# How a Bragg grating in a silicon wire answers to one changed parameter

Dear colleague,

Your sidewall-corrugated silicon wire is to reflect at 1550 nm. Suppose one thing about it changes: the number of periods, the strength of the corrugation, the mean effective index, or the period. Which way does the reflectance move, and how far? I first derive the response law, then predict each change by reasoning before putting in numbers.

## The reference device

I describe the guided mode by a local effective index

$$n(z)=n_0+\Delta n\cos(2\pi z/\Lambda),\qquad 0<z<L=N\Lambda ,$$

with the uniform index $n_0$ outside the grating. The model has these assumed parameters: $n_0=$ 2.4, group index $n_g=$ 4.2, amplitude $\Delta n=$ 0.008 and $N=$ 250 periods. Here $n_g=n_0-\lambda\,dn_0/d\lambda$, and $n_0$ and $n_g$ are values at the Bragg wavelength $\lambda_B=2n_0\Lambda$ of the reference device. Placing $\lambda_B$ at 1550 nm requires $\Lambda=$ 323 nm, hence $L=$ 80.7 µm.

The photon energy is 0.800 eV. The fundamental gap of silicon is 1.12 eV at 300 K (compiled value, Wing 2021), so a single photon does not carry the gap energy. I take the wire to be lossless.

## The response law

With time factor $e^{-i\omega t}$ and $k_0=2\pi/\lambda$, let the field obey $E''+k_0^2n^2(z)E=0$. Write

$$E=A(z)e^{i\beta z}+B(z)e^{-i\beta z},\qquad \beta=k_0n_0 .$$

I work to first order in $\Delta n$, drop $A''$ and $B''$, and keep the terms that are nearly phase-matched when $\beta$ is close to $\pi/\Lambda$. The index term $2n_0\Delta n\cos(2\pi z/\Lambda)$ contributes $n_0\Delta n\,e^{\pm2\pi iz/\Lambda}$, and matching the two directions of travel gives

$$A'=i\kappa B e^{-2i\delta z},\qquad B'=-i\kappa A e^{2i\delta z},$$

$$\kappa=\frac{k_0^2n_0\Delta n}{2\beta}=\frac{\pi\Delta n}{\lambda},\qquad \delta=\beta-\frac{\pi}{\Lambda}.$$

Set $a=Ae^{i\delta z}$ and $b=Be^{-i\delta z}$. Then

$$\frac{d}{dz}\begin{pmatrix}a\\b\end{pmatrix}=M\begin{pmatrix}a\\b\end{pmatrix},\qquad M=i\begin{pmatrix}\delta&\kappa\\-\kappa&-\delta\end{pmatrix}.$$

Since $M^2=s^2\mathbf 1$ with $s^2=\kappa^2-\delta^2$, the propagator over the grating is $\cosh sL+M\sinh(sL)/s$. No light enters from the far end, so $b(L)=0$, and

$$\frac{b(0)}{a(0)}=\frac{i\kappa\sinh sL}{s\cosh sL-i\delta\sinh sL}.$$

For $|\delta|<\kappa$ the squared modulus is

$$R=\frac{\kappa^2\sinh^2sL}{s^2\cosh^2sL+\delta^2\sinh^2sL}.$$

The denominator equals $s^2+\kappa^2\sinh^2sL$. Therefore

$$R=\frac{F^2}{1+F^2},\qquad T=1-R=\frac1{1+F^2},\qquad F=\kappa\,\frac{\sinh sL}{s}.$$

For $|\delta|>\kappa$, put $s=iq$ with $q=\sqrt{\delta^2-\kappa^2}$; then $F=\kappa\sin(qL)/q$. At the edge $|\delta|=\kappa$, the limit is $F=\kappa L$.

Three readings of this law will do the work.

**Height.** The function $\sinh(u)/u$ grows with $u>0$ from the value 1, while $|\sin(u)/u|$ stays below 1. At fixed $\kappa$ and $L$ the reflectance is therefore largest at $\delta=0$, where $R=\tanh^2\kappa L$. Because $L=N\lambda_B/(2n_0)$, the reference device has $\kappa L=\pi N\Delta n/(2n_0)$.

**Stop band.** For $|\delta|<\kappa$ the exponents $\pm s$ are real. To first order in the wavelength offset, $\delta=-2\pi n_g(\lambda-\lambda_B)/\lambda_B^2$. Holding $\kappa$ at its value at $\lambda_B$, the full stop-band width is

$$W=\frac{\lambda_B^2\kappa}{\pi n_g}=\frac{\lambda_B\Delta n}{n_g}.$$

**Nulls.** The first zeros of $R$ lie at $qL=\pi$, that is $\delta^2=\kappa^2+(\pi/L)^2$. Their separation is

$$W_0=\frac{\lambda_B^2}{\pi n_g}\sqrt{\kappa^2+(\pi/L)^2}.$$

For the reference device $\kappa=$ 16.2 mm⁻¹ and $\kappa L=$ 1.31. The peak reflectance is 0.747, the stop band is 2.95 nm wide and the nulls are 7.68 nm apart.

## Change 1: twice as many periods

**Reasoning.** The corrugation and period are untouched, so $\kappa$ and the stop-band width stay put. The product $\kappa L$ doubles, so the peak rises. The nulls move inward, because $\pi/L$ is halved; since $\kappa$ stays, their separation shrinks by less than a factor of two.

The size at the centre follows from the old transmittance alone. With $T=1/\cosh^2\kappa L$ and $\cosh2x=2\cosh^2x-1$,

$$T_{2N}=\left(\frac{T_N}{2-T_N}\right)^2 .$$

As $2-T_N>1$, the doubled grating transmits less than $T_N^2$, the product of the transmittances of its two halves. The reflected waves of the two halves are coherent with each other, and at the centre this lowers the transmission further.

**Calculation.** With 500 periods the peak reflectance rises from 0.747 to 0.979. The transmittance drops from 0.253 to 0.0211, whereas $T_N^2$ is 0.0642. The null separation shrinks from 7.68 to 4.61 nm.

## Change 2: half the index modulation

**Reasoning.** Let $\Delta n$ be halved with $n_0$, $\Lambda$ and $N$ fixed. Then $\kappa$ is halved, and both the peak and the stop-band width fall. The width falls by a factor of two. For the peak, the double-argument formula for $\tanh$ gives

$$\frac{R_{\rm new}}{R_{\rm old}}=\left(\frac{1+R_{\rm new}}{2}\right)^2,$$

which lies between 1/4 and 1. The peak loses less than the factor of four that a reflectance proportional to $\Delta n^2$ would lose.

The nulls should respond weakly: here $\pi/L$ exceeds $\kappa$, so the larger term under the root is the one that does not change.

**Calculation.** The peak falls from 0.747 to 0.330, a ratio of 0.442. The stop band narrows from 2.95 to 1.48 nm, and the null separation goes from 7.68 to 7.24 nm.

Halving $N$ instead would produce the same peak, since the height depends on the product $N\Delta n$. It would leave the stop-band width unchanged and push the nulls apart.

For a small relative change in either $N$ or $\Delta n$, the relative response of the peak is

$$\frac{d\ln R}{d\ln(\kappa L)}=\frac{4\kappa L}{\sinh2\kappa L}.$$

In the reference device this is 0.768: one percent more periods, or one percent more modulation, raises the peak reflectance by about 0.768 percent of its value.

## Change 3: a higher mean index, laser fixed

**Reasoning.** Let $n_0$ rise uniformly by $\eta$, with $\Delta n$, $\Lambda$ and $N$ fixed. The Bragg condition $\lambda_B=2n_0(\lambda_B)\Lambda$ then moves to longer wavelength. Differentiating it, and allowing for a period change $d\Lambda$ that I shall need next, gives

$$d\lambda_B=\frac{\lambda_B\,\eta+2n_0^2\,d\Lambda}{n_g}.$$

The denominator is $n_g$ because $n_0$ itself varies with wavelength. Here $n_g>n_0$, so the index falls towards longer wavelength and holds the shift below $\lambda_B\eta/n_0$.

A laser kept at 1550 nm started at the maximum, so its reflectance must fall. Since $R$ depends on $\delta^2$, there is no first-order response, and an index decrease of the same size would have the same effect. The scale is set by

$$\delta=\frac{2\pi\eta}{\lambda},\qquad \frac{\delta}{\kappa}=\frac{2\eta}{\Delta n}.$$

The laser reaches the stop-band edge when $\eta=\Delta n/2$. Well before that the loss should be mild; beyond it, $F$ is below $\kappa L$ and the reflectance is lower than at the edge.

**Calculation.** Take two assumed index steps.

- For $\eta=$ 0.002, the centre moves by 0.738 nm and $\delta/\kappa=$ 0.500. The reflectance at the laser line falls from 0.747 to 0.721.
- For $\eta=$ 0.006, the centre moves by 2.21 nm and $\delta/\kappa=$ 1.50. The reflectance falls to 0.442.

The second step is 3.0 times the first, but the loss of reflectance is 12.0 times as large. At the edge between them the reflectance is $(\kappa L)^2/[1+(\kappa L)^2]=$ 0.631.

## Change 4: a longer period, laser fixed

**Reasoning.** A longer period also moves the centre to longer wavelength, so the reflectance at the fixed laser again falls. To first order, $\delta=\pi\,d\Lambda/\Lambda^2$. Setting this equal to $\kappa$ gives the period error that brings the laser to the edge:

$$d\Lambda_{\rm edge}=\frac{\Lambda\,\Delta n}{2n_0}.$$

This is 0.538 nm. A period error of 1 nm therefore puts the laser outside the stop band.

**Calculation.** The centre moves by 2.74 nm, compared with a stop-band half-width of 1.48 nm. For the reflectance I use the full difference $\delta=\pi/\Lambda-\pi/(\Lambda+d\Lambda)$ and the new length $N(\Lambda+d\Lambda)$. This gives $\delta/\kappa=$ 1.85 and a reflectance of 0.245.

## The predictions side by side

| Change | Shift of centre (nm) | $R$ at 1550 nm | $T$ at 1550 nm |
|---|---|---|---|
| Reference | 0 | 0.747 | 0.253 |
| $N$ doubled | 0 | 0.979 | 0.0211 |
| $\Delta n$ halved | 0 | 0.330 | 0.670 |
| $n_0$ raised by 0.002 | 0.738 | 0.721 | 0.279 |
| $n_0$ raised by 0.006 | 2.21 | 0.442 | 0.558 |
| $\Lambda$ raised by 1 nm | 2.74 | 0.245 | 0.755 |

These numbers belong to the model with its assumed parameters. They rest on a lossless single mode, a uniform grating and first-order coupling.

The reflectance $R$ is plotted against wavelength for the reference device and for three single changes: $N$ doubled, $\Delta n$ halved, and $n_0$ raised by 0.006. The other parameters keep their reference values, $\delta$ is taken to first order in the wavelength offset, and $\kappa$ is held constant along each curve. Doubling $N$ raises the peak and draws the nulls inward, halving $\Delta n$ lowers the peak at the old centre, and raising $n_0$ moves the whole curve to longer wavelength, away from the laser at 1550 nm.

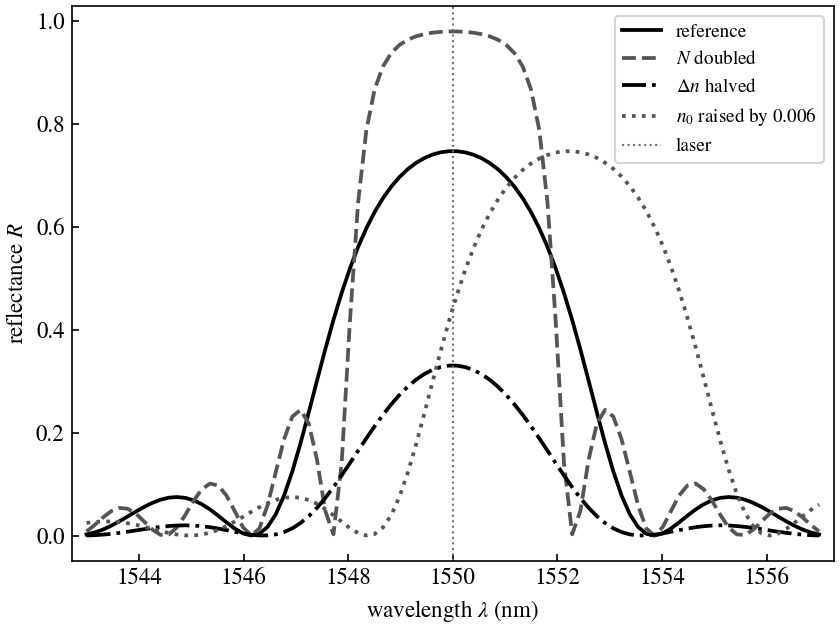

If your fixed-wavelength reflectance drops, scan the laser. Within these four changes, a displaced centre points to $n_0$ or $\Lambda$, while a lower peak at the old centre, with a narrower stop band, points to a smaller $\Delta n$.